L-uncoupling and Λ doubling in pure precession

In a Π state of a diatomic molecule the electrons carry one unit of orbital angular momentum about the bond, in either sense of circulation. Rotation of the molecule couples these two states to a Σ state, which carries no orbital angular momentum about the bond. The coupling depends on parity, so each rotational level of the Π state splits into two. This splitting is the Λ doubling. It is derived below for a singlet and for a doublet state, along with the spin splitting that the same coupling and the spin-orbit coupling together produce in the Σ state.

1. Premises and conventions

Angular momenta are measured in units of ħ. L is the orbital angular momentum of the electrons, S their spin and R the angular momentum of the rotating nuclei. The total is J = R + L + S, and the total without spin is N = J − S. The z axis lies along the bond, and the z components of L, S and J are Λ, m and Ω. The nuclei have no angular momentum about the line that joins them, so Ω = Λ + m.

Premise 1, rigid rotor. The molecule is isolated, with no external field and no nuclear spin. Its bond length r is fixed and is the same in both electronic states. With reduced mass μ, the rotational energy is BR², where B = ħ²/(2μr²).

Premise 2, pure precession. One active electron moves outside a core that has no orbital angular momentum and is symmetric under reflection in any plane containing the bond. The electron has a definite orbital quantum number ℓ ≥ 1, so L keeps a fixed length while it precesses about the bond. The σ orbital (Λ = 0) and the π orbitals (Λ = ±1) share one radial function, and the axial field of the core gives them the energies T_Σ and T_Π. The σ orbital is symmetric under the reflection, which makes the Σ state a Σ⁺ state.

Premise 3, two electronic states. The calculation is confined to Λ = 0 and ±1. For ℓ = 1 this is the complete set of projections.

Premise 4, spin. In the doublet case the core has no spin, S = 1/2, and the spin-orbit energy is A L·S with one constant A. In the singlet case a core spin of 1/2 pairs with the active electron to give S = 0, and the spin-orbit term is omitted.

Ladder operators are defined by L± = Lx ± iLy, and likewise for S, J and N. Phases are chosen so that the nonzero matrix elements of L±, S± and J± are real and positive. L₊ raises Λ by one with the element √[ℓ(ℓ+1) − Λ(Λ+1)]. The steps from −1 to 0 and from 0 to 1 therefore have the same element,

b = ⟨π|L₊|σ⟩ = √[ℓ(ℓ+1)].   (1)

For S = 1/2, S₊ takes m from −1/2 to +1/2 with the element 1.

The components of J along axes that turn with the molecule commute with those of L and S and obey the reversed commutation rule [Jx, Jy] = −iJz. Hence J₋ raises Ω and J₊ lowers it:

⟨Ω+1|J₋|Ω⟩ = ⟨Ω|J₊|Ω+1⟩ = √[J(J+1) − Ω(Ω+1)].   (2)

J is conserved in an isolated molecule, so each value of J is treated separately. The basis states are written |Λ, m, Ω⟩.

2. The Hamiltonian

The premises give H = T_Λ + BR² + A L·S, where T_Λ stands for T_Σ or T_Π. Two scalar products are needed. Since Nz = Λ,

N·L = Λ² + (N₊L₋ + N₋L₊)/2,
L·S = Λm + (L₊S₋ + L₋S₊)/2.

With R = N − L, the first of these gives

R² = N² + ℓ(ℓ+1) − 2Λ² − (N₊L₋ + N₋L₊).

The terms that are constant within an electronic state are absorbed into its origin:

E_Σ = T_Σ + Bℓ(ℓ+1),
E_Π = T_Π + B[ℓ(ℓ+1) − 2],
Δ = E_Π − E_Σ.

The gap Δ is negative when the Σ state lies above the Π state. Substituting N± = J± − S± gives

H = E_Λ + BN² + AΛm + W,   (3)

W = −B(J₊L₋ + J₋L₊) + (B + A/2)(L₊S₋ + L₋S₊).   (4)

The first three terms of (3) conserve Λ, while W changes it by one and so connects Π with Σ. The first term of W is the L-uncoupling operator. It changes Λ and Ω together, and by (2) its strength grows with J. The second term exchanges one unit of projection between orbit and spin at fixed Ω.

3. Parity and the labels e and f

The parity operator P inverts all coordinates. In the phase convention used here it reverses each of the three projections and multiplies the orbital, spin and rotational factors of a basis state by (−1)^Λ, (−1)^(S−m) and (−1)^(J−Ω). With Ω = Λ + m, the three exponents add up to (J − S) + 2(S − m). Because S − m is an integer,

P|Λ, m, Ω⟩ = (−1)^(J−S) |−Λ, −m, −Ω⟩.

Call the state on the right the mirror state. The combinations

(|Λ, m, Ω⟩ + ε|−Λ, −m, −Ω⟩)/√2,   ε = ±1,   (5)

have parity ε(−1)^(J−S). Levels with ε = +1 are called e levels, and those with ε = −1 are called f levels. H commutes with P, so it does not connect e with f. The Λ doubling is defined as E_e − E_f at equal J.

An electric dipole transition reverses parity. From a given level of another state it can therefore reach one member of an e, f pair and not the other. In a spectrum, the doubling displaces the lines that end on e levels relative to those that end on f levels.

4. The singlet case

For S = 0 we have N = J and Ω = Λ. Write x = J(J+1), with J ≥ 1. By (3), both Π basis states have the diagonal energy E_Π + Bx, and the Σ state has E_Σ + Bx.

The term −BJ₋L₊ takes the Σ state to Λ = Ω = +1, and the term −BJ₊L₋ takes it to Λ = Ω = −1. By (1) and (2), both elements equal −Bb√x. In the combinations (5) they add for ε = +1 and cancel for ε = −1:

V = ⟨¹Π e|H|¹Σ⁺⟩ = −√2 Bb √[J(J+1)],
⟨¹Π f|H|¹Σ⁺⟩ = 0.   (6)

The zero agrees with parity: the Σ state is its own mirror state, so all its levels are e levels.

The f level thus stays at E_f = E_Π + Bx. Write the energy of the e level as E_f + δ. The determinant of the 2 × 2 problem for the e levels vanishes when

δ(δ + Δ) = V².

For Δ ≠ 0, the root that goes to zero with V belongs to the Π state:

δ = (Δ/2)[√(1 + 4V²/Δ²) − 1].   (7)

For V² ≪ Δ², expansion of the square root gives δ = V²/Δ. Inserting (6) and (1),

E_e − E_f = qJ(J+1),   q = 2B²ℓ(ℓ+1)/(E_Π − E_Σ).   (8)

The error of the expansion follows from the quadratic equation, which can be written V²/Δ = δ(1 + δ/Δ). By (7), δ has the sign of Δ. Formula (8) therefore overstates the size of the splitting by the fraction δ/Δ, which is less than V²/Δ². The sign also shows that the e level is pushed away from the Σ state: it lies below the f level when Σ lies above Π.

The factor √2 can be checked by switching off the axial field. Take ℓ = 1 and T_Π = T_Σ = 0, so that E_Π = 0, Δ = −2B and V² = 4B²x. The two e levels then lie at B[x + 1 ± (2J+1)], and the f level at Bx. These three energies are BR(R+1) with R = J + 1, J − 1 and J. They are the levels of a free rotor from which L is completely uncoupled.

5. The doublet matrix

For S = 1/2, define

y = J + 1/2,   w = √(y² − 1).

By (2), the step from Ω = −1/2 to 1/2 has the element y, and the step from 1/2 to 3/2 has the element w. For each ε there are three combinations of the form (5):

state 1, ²Π with Ω = 3/2, built on |1, +1/2, 3/2⟩;
state 2, ²Π with Ω = 1/2, built on |1, −1/2, 1/2⟩;
state 3, ²Σ⁺, built on |0, +1/2, 1/2⟩.

At J = 1/2 state 1 is absent and w = 0. Since H commutes with P, an element between two combinations equals the element between the listed basis states, plus ε times the element with one of them replaced by its mirror state.

Consider first the terms that conserve Λ. Expanding N² = (J − S)² and using J(J+1) + 3/4 = y² + 1/2,

N² = y² + 1/2 − 2Ωm − (J₊S₋ + J₋S₊).

The diagonal part is y² − 1, y² + 1 and y² for the three states. The ladder part connects state 1 with state 2, with the element −w. It also connects the Σ basis state with its own mirror state, with the element −y. Adding E_Λ and AΛm gives

H₁₁ = E_Π + A/2 + B(y² − 1),
H₂₂ = E_Π − A/2 + B(y² + 1),
H₁₂ = −Bw,
H₃₃ = E_Σ + B(y² − εy).   (9)

In the Σ state, y² − εy equals N(N+1), with N = J − 1/2 for e levels and N = J + 1/2 for f levels.

Now consider W, which makes three connections. L-uncoupling takes |0, +1/2, 1/2⟩ to |1, +1/2, 3/2⟩ with the element −Bbw. The operator L₊S₋ takes |0, +1/2, 1/2⟩ to |1, −1/2, 1/2⟩ with the element (B + A/2)b. Finally, L-uncoupling takes the mirror state |0, −1/2, −1/2⟩ to |1, −1/2, 1/2⟩ with the element −Bby, and this contribution carries the factor ε. Writing V₁ = H₁₃ and V₂ = H₂₃,

V₁ = −Bbw,
V₂ = b[A/2 + B(1 − εy)].   (10)

Equations (9) and (10) specify a real symmetric 3 × 3 matrix for each J and ε. State 2 is reached from Σ by two paths, whose relative sign is opposite for e and f.

6. The constants p and q

Let c₁, c₂ and c₃ be the amplitudes of an eigenvector of energy E. The third row of the eigenvalue equation gives

c₃ = (V₁c₁ + V₂c₂)/(E − H₃₃).

Inserting this in the first two rows adds VᵢVⱼ/(E − H₃₃) to the element Hᵢⱼ of the Π block. Now impose the condition

b|A| ≪ |Δ| and bBy ≪ |Δ|.   (11)

The term By² is common to all three diagonal elements and cancels in E − H₃₃. For a Π level this denominator then differs from Δ by terms of order A and By. Replacing it by Δ gives the result of second-order perturbation theory, in which the added terms are Uᵢⱼ = VᵢVⱼ/Δ.

The products of the elements (10) contain A², AB and B². Define one constant for each:

o = A²ℓ(ℓ+1)/(4Δ),
p = 2ABℓ(ℓ+1)/Δ,
q = 2B²ℓ(ℓ+1)/Δ.   (12)

This q is the same expression as in (8). Multiplying out,

U₁₁ = (q/2)(y² − 1),
U₂₂ = o + (p/2)(1 − εy) + (q/2)(1 − εy)²,
U₁₂ = −w[p/4 + (q/2)(1 − εy)].   (13)

The constant o shifts e and f equally. The constant p comes from the cross term between spin-orbit coupling and rotation, and p/q = A/B. Subtracting the f elements (ε = −1) from the e elements (ε = +1) leaves

U₁₁(e) − U₁₁(f) = 0,
U₂₂(e) − U₂₂(f) = −(p + 2q)y,
U₁₂(e) − U₁₂(f) = qyw.   (14)

To turn these differences into level splittings, first diagonalise the Π block of (9). Its diagonal elements differ by A − 2B, taken to be nonzero. Its eigenvectors are (c₁, c₂) = (sin θ, cos θ) and (cos θ, −sin θ), where

tan 2θ = 2Bw/(A − 2B),   |θ| < π/4.

The first vector is mainly Ω = 1/2 and the second mainly Ω = 3/2. Provided the elements of U are small compared with the separation of these two levels, the shift of each is the expectation value of U. Taking the expectation values of (14) gives the two doublings E_e − E_f:

δ(1/2) = −(p + 2q)y cos²θ + qyw sin 2θ,
δ(3/2) = −(p + 2q)y sin²θ − qyw sin 2θ.   (15)

When also By ≪ |A|, the angle is small, θ ≈ Bw/(A − 2B), and the leading terms are

δ(1/2) ≈ −(p + 2q)(J + 1/2),
δ(3/2) ≈ −[(p + 2q)B²/(A − 2B)² + 2qB/(A − 2B)] y(y² − 1).

In this limit the Ω = 1/2 doubling is linear in J + 1/2, and the Ω = 3/2 doubling is cubic. The latter arises through mixing with Ω = 1/2, since U₁₁ does not depend on ε.

7. The spin splitting of the Σ state

For the Σ level the same elimination is applied to c₁ and c₂. Under condition (11) the denominators are −Δ, so the level shifts by −(V₁² + V₂²)/Δ = −(U₁₁ + U₂₂). Since ε² = 1,

(y² − 1) + (1 − εy)² = 2(y² − εy) = 2N(N+1).

With (13), the shift is therefore −o − qN(N+1) + p(εy − 1)/2. The last term can be identified by squaring J = N + S:

N·S = [J(J+1) − N(N+1) − 3/4]/2 = (εy − 1)/2.

The energy of the Σ level becomes

E = E_Σ − o + (B − q)N(N+1) + p N·S.

The spin-rotation constant γ is defined as the coefficient of N·S. The Hamiltonian (3) contains no explicit term γN·S, so the γ found here is the second-order contribution:

γ = p = 2ABℓ(ℓ+1)/(E_Π − E_Σ).   (16)

With the conventions used here, γ and p agree in sign as well as in size. N·S equals N/2 for J = N + 1/2 and −(N+1)/2 for J = N − 1/2. For N ≥ 1 the two spin components are thus separated by

E(J = N + 1/2) − E(J = N − 1/2) = γ(N + 1/2).   (17)

Equations (12) and (16) hold under Premises 1 to 4 and condition (11).

8. Numerical illustration: a model of CaF

Take a model of the A ²Π and B ²Σ⁺ states of CaF, where the letters A and B in the state names are labels and not the constants. The masses are 40 amu and 19 amu. The assumed parameters are ℓ = 1, a bond length r = 0.2 nm, a spin-orbit constant A = 70 cm⁻¹ and a gap Δ = −2000 cm⁻¹, which places Σ above Π. The results belong to this model and are not data for the real molecule. Energies are divided by hc and quoted in cm⁻¹.

The reduced mass is 12.9 amu, which gives B = 0.327 cm⁻¹. The ratios in condition (11) are b|A|/|Δ| = 0.049 and, at the highest J used below, bBy/|Δ| = 0.0095. Equations (12) and (16) give

o = −1.23 cm⁻¹,
p = γ = −0.0458 cm⁻¹,
q = −2.14 × 10⁻⁴ cm⁻¹.

The ratio p/q is 214, and |p| corresponds to a frequency of 1.37 GHz.

The table lists E_e − E_f in cm⁻¹, from (15) and from numerical diagonalisation of the 3 × 3 matrices (9) and (10).

J | δ(1/2), formula | δ(1/2), matrix | δ(3/2), formula | δ(3/2), matrix
1.5 | 0.0924 | 0.0900 | 1.83 × 10⁻⁵ | 1.68 × 10⁻⁵
10.5 | 0.505 | 0.491 | 0.00400 | 0.00368
20.5 | 0.943 | 0.919 | 0.0275 | 0.0254
40.5 | 1.70 | 1.66 | 0.194 | 0.180

All entries are positive, so e lies above f. For Ω = 1/2 the reason is visible in (10): with A > 0, the two paths to the Σ state add for f and oppose each other for e. The Σ state above therefore pushes the f level down further.

At J = 10.5, formula (15) exceeds the matrix result by 2.7 % for Ω = 1/2 and by 8.6 % for Ω = 3/2. If the gap is multiplied by 100 with the other parameters fixed, these differences fall to 0.026 % and 0.080 %, which identifies them as terms of higher order in 1/Δ.

The total angular momentum J runs from 1.5 to 40.5 in the plot of the two doublings, with A = 70 cm⁻¹, B = 0.327 cm⁻¹ and Δ = −2000 cm⁻¹ held fixed. The Ω = 1/2 doubling starts out linear in J + 1/2 and bends below that line as rotation mixes the two Π components, while the Ω = 3/2 doubling grows roughly as the cube and remains much smaller. For both, formula (15) lies slightly above the matrix result.

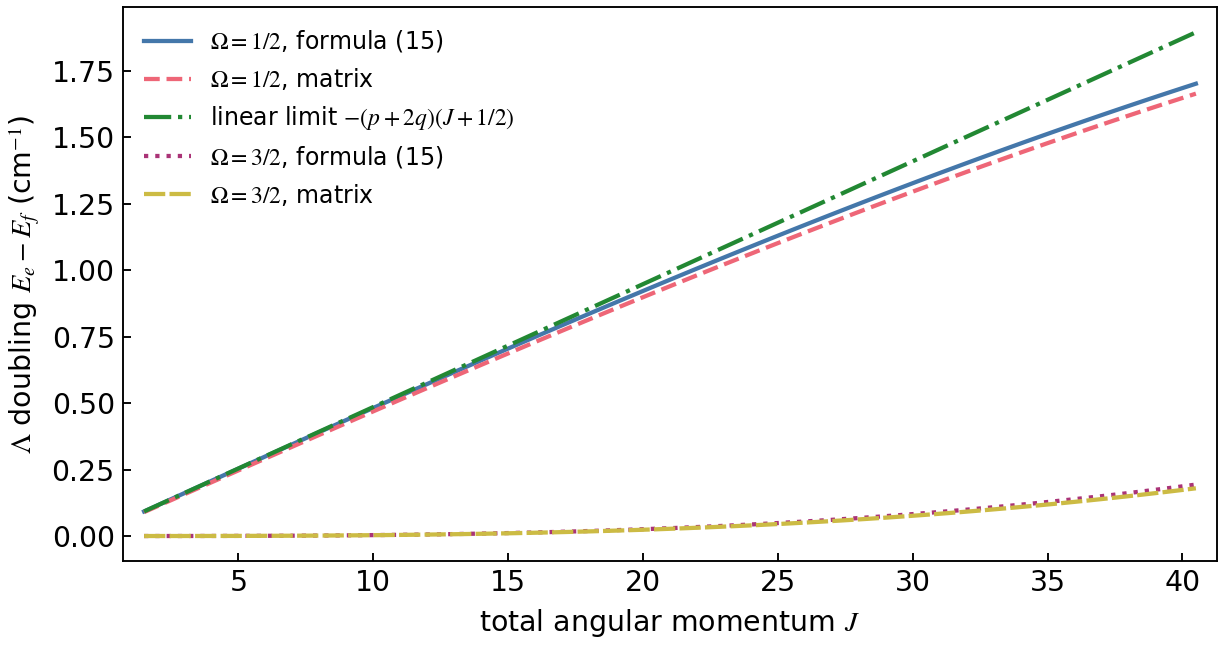

For the Σ state at N = 10, equation (17) gives a spin splitting of −0.481 cm⁻¹, and the matrices give −0.468 cm⁻¹. The negative sign puts J = N + 1/2 below J = N − 1/2. In this model the one constant p thus sets both this spin splitting and, at the J values of the table, the main part of the Λ doubling of the Ω = 1/2 levels.